\section*{Thermal stress in a plated through-hole barrel: the two-spring model}

\subsection*{1. Model and conventions}

A copper barrel passes through a laminate core of thickness $L$. The smallest model has two elastic members, copper ($c$) and laminate ($b$), joined in parallel between two rigid end plates. The plates stay parallel, so the model has one coordinate: the change $u$ of the plate distance.

Premises:
\begin{itemize}
\item Both members are linear elastic, strains are small, and axial stress is the only stress component kept.
\item Moduli $E_i$ and linear expansion coefficients $a_i$ are constant over the temperature step.
\item No external axial force acts on the plates.
\item $\Delta T$ is counted from the stress-free state; heating is positive. Tensile stress is positive.
\end{itemize}

With cross-sections $A_i$, the spring constants and free thermal elongations are
\begin{equation}
k_i=\frac{E_iA_i}{L},\qquad u_i=a_iL\,\Delta T,\qquad i=c,b .
\label{eq:springs}
\end{equation}

\subsection*{2. Closed solution}

Each spring stores energy according to its departure from its free length at the new temperature:
\begin{equation}
U(u)=\tfrac12k_c(u-u_c)^2+\tfrac12k_b(u-u_b)^2 .
\label{eq:energy}
\end{equation}
Setting $dU/du=0$ gives the force balance $k_c(u-u_c)+k_b(u-u_b)=0$, hence
\begin{equation}
u^*=\frac{k_cu_c+k_bu_b}{k_c+k_b}.
\label{eq:ustar}
\end{equation}
This is a minimum, since $d^2U/du^2=k_c+k_b>0$. The common strain $\varepsilon=u^*/L$ is the stiffness-weighted mean of the two free strains.

The force in the copper is
\begin{equation}
F_c=k_c(u^*-u_c)=\frac{k_ck_b}{k_c+k_b}\,(u_b-u_c).
\label{eq:force}
\end{equation}
Divide by $A_c$ and insert (\ref{eq:springs}). The length $L$ cancels:
\begin{equation}
s=\frac{F_c}{A_c}=(a_b-a_c)\,\Delta T\,
\frac{E_cE_bA_b}{E_cA_c+E_bA_b}.
\label{eq:stress}
\end{equation}
For $a_b>a_c$, heating puts the barrel in tension and cooling puts it in compression. The laminate carries the opposite force, so its stress is $s_b=-sA_c/A_b$.

The energy left at equilibrium is
\begin{equation}
U(u^*)=\frac12\,\frac{k_ck_b}{k_c+k_b}\,(u_b-u_c)^2 .
\label{eq:umin}
\end{equation}
It vanishes when the free elongations agree.

\subsection*{3. The clamped limit}

Let $\rho=E_cA_c/(E_bA_b)$. Then (\ref{eq:stress}) reads
\begin{equation}
s=\frac{s_\infty}{1+\rho},\qquad
s_\infty=E_c(a_b-a_c)\,\Delta T .
\label{eq:limit}
\end{equation}
The limit $s\to s_\infty$ requires $\rho\to0$. With the other quantities fixed, thin plating ($A_c\to0$), a wide laminate region ($A_b\to\infty$) or a stiff laminate ($E_b\to\infty$) each achieves this. The laminate then imposes its free strain on the copper.

\subsection*{4. Numbers}

Take a hole of diameter $D=0.1$ mm in a model BT (bismaleimide triazine) core, plated inward with copper of thickness $t=0.015$ mm. The assembly is stress-free at 293 K and is heated by 50 K.

\textbf{Copper.} Compiled room-temperature constants (Blaschke) are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa. The barrel is modelled as an isotropic polycrystal whose shear modulus $G$ is the mean of the Voigt and Reuss values:
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\quad
G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\quad
G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},
\label{eq:moduli}
\end{equation}
\begin{equation}
G=\frac{G_V+G_R}{2},\qquad E_c=\frac{9BG}{3B+G}.
\label{eq:young}
\end{equation}
This gives $E_c=128$ GPa. The compiled expansion coefficient at 293 K is $a_c=16.5$ ppm/K (Kaye and Laby Online, NPL).

\textbf{Laminate.} Assumed model parameters are the through-thickness modulus $E_b=10$ GPa, the through-thickness expansion $a_b=40$ ppm/K and the outer radius $R_b=0.15$ mm of the participating region.

\textbf{Areas.} With $R=D/2$,
\begin{equation}
A_c=\pi t(D-t),\qquad A_b=\pi(R_b^2-R^2).
\label{eq:areas}
\end{equation}

\textbf{Results of the model.}
\begin{itemize}
\item Axial rigidities: $E_cA_c=512$ N and $E_bA_b=628$ N, so $\rho=0.814$.
\item Common strain: $\varepsilon=0.147$\,\%.
\item Barrel stress: $s=82.7$ MPa.
\item Laminate stress: $s_b=-5.27$ MPa.
\item Clamped limit: $s_\infty=150$ MPa, so $s/s_\infty=0.551$.
\end{itemize}

\subsection*{5. Comparison with the general statement}

Now let modulus and expansion vary over the cross-section while the axial strain remains common. The local stress is $\sigma=E(\varepsilon-a\,\Delta T)$. Zero total force, $\int\sigma\,dA=0$, gives
\begin{equation}
\varepsilon=\Delta T\,\frac{\int E\,a\,dA}{\int E\,dA}.
\label{eq:general}
\end{equation}
Keep the copper uniform and the laminate expansion $a_b$ uniform, but let the laminate modulus $E(r)$ depend on the radius $r$. Write $K_b=\int_bE\,dA$ for the laminate rigidity. Then
\begin{equation}
\varepsilon=\Delta T\,\frac{E_cA_ca_c+K_ba_b}{E_cA_c+K_b},\qquad
s=(a_b-a_c)\,\Delta T\,\frac{E_cK_b}{E_cA_c+K_b}.
\label{eq:generalstress}
\end{equation}
This is (\ref{eq:stress}) with the effective area defined by $A_b=K_b/E_b$, where $E_b$ is a chosen reference modulus. The two-spring model therefore gives the barrel stress of this whole class of sections: the laminate enters through $a_b$ and the single number $K_b$.

\textbf{Test case.} Assume a laminate modulus that falls linearly from $E_b$ at the hole wall to zero at $R_b$:
\begin{equation}
K_b=\int_R^{R_b}E_b\,\frac{R_b-r}{R_b-R}\,2\pi r\,dr
=\frac{\pi E_b}{3}(R_b-R)(R_b+2R).
\label{eq:graded}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Laminate & $K_b$ (N) & $s$ (MPa)\\
\hline
Graded modulus & 262 & 50.8\\
Uniform modulus & 628 & 82.7\\
Clamped limit & $\infty$ & 150
\end{tabular}
\end{center}

The graded region has the same outer radius but less rigidity, so it pulls less strongly on the barrel.

\subsection*{6. Exercise}

For the uniform laminate, find the outer radius $R_f$ at which the barrel stress reaches the fraction $f=0.9$ of its clamped limit.

\textbf{Solution.} From (\ref{eq:limit}), $1/(1+\rho)=f$, so $\rho=(1-f)/f$. The required area is $A_b=fE_cA_c/[(1-f)E_b]$. With (\ref{eq:areas}),
\begin{equation}
R_f=\sqrt{R^2+\frac{f}{1-f}\,\frac{E_cA_c}{\pi E_b}} .
\label{eq:radius}
\end{equation}
The model gives $R_f=0.386$ mm, which exceeds the radius $R_b$ used in Section 4.

The barrel stress climbs steeply while the laminate region is narrow, then levels off towards the clamped limit; the graded laminate stays below the uniform one and reaches the fraction $f$ only at a larger radius. Plotted is $s$ against the outer radius $R_b$ for both laminates of Section 5, with $D=0.1$ mm, $t=0.015$ mm, $\Delta T=50$ K, $E_b=10$ GPa and $a_b=40$ ppm/K held fixed.

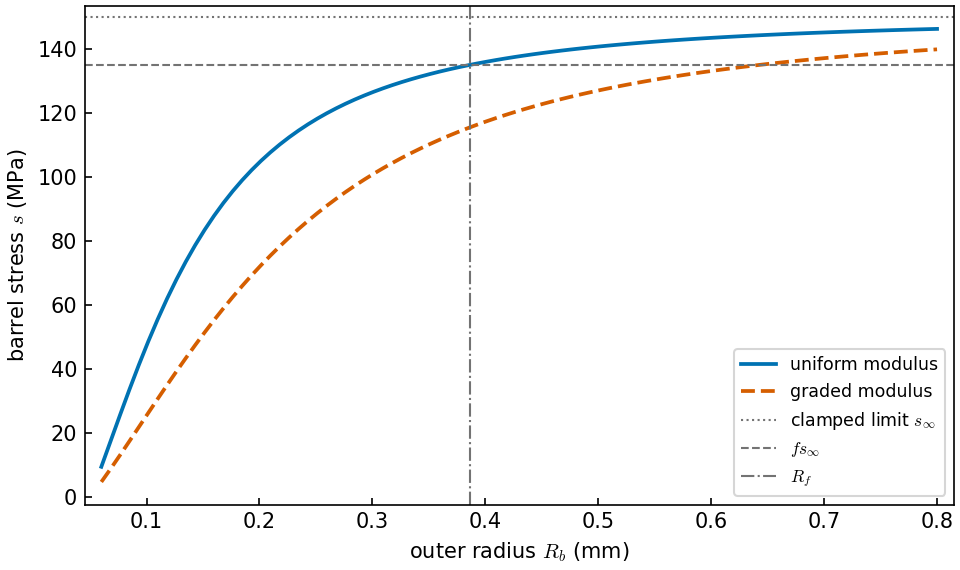

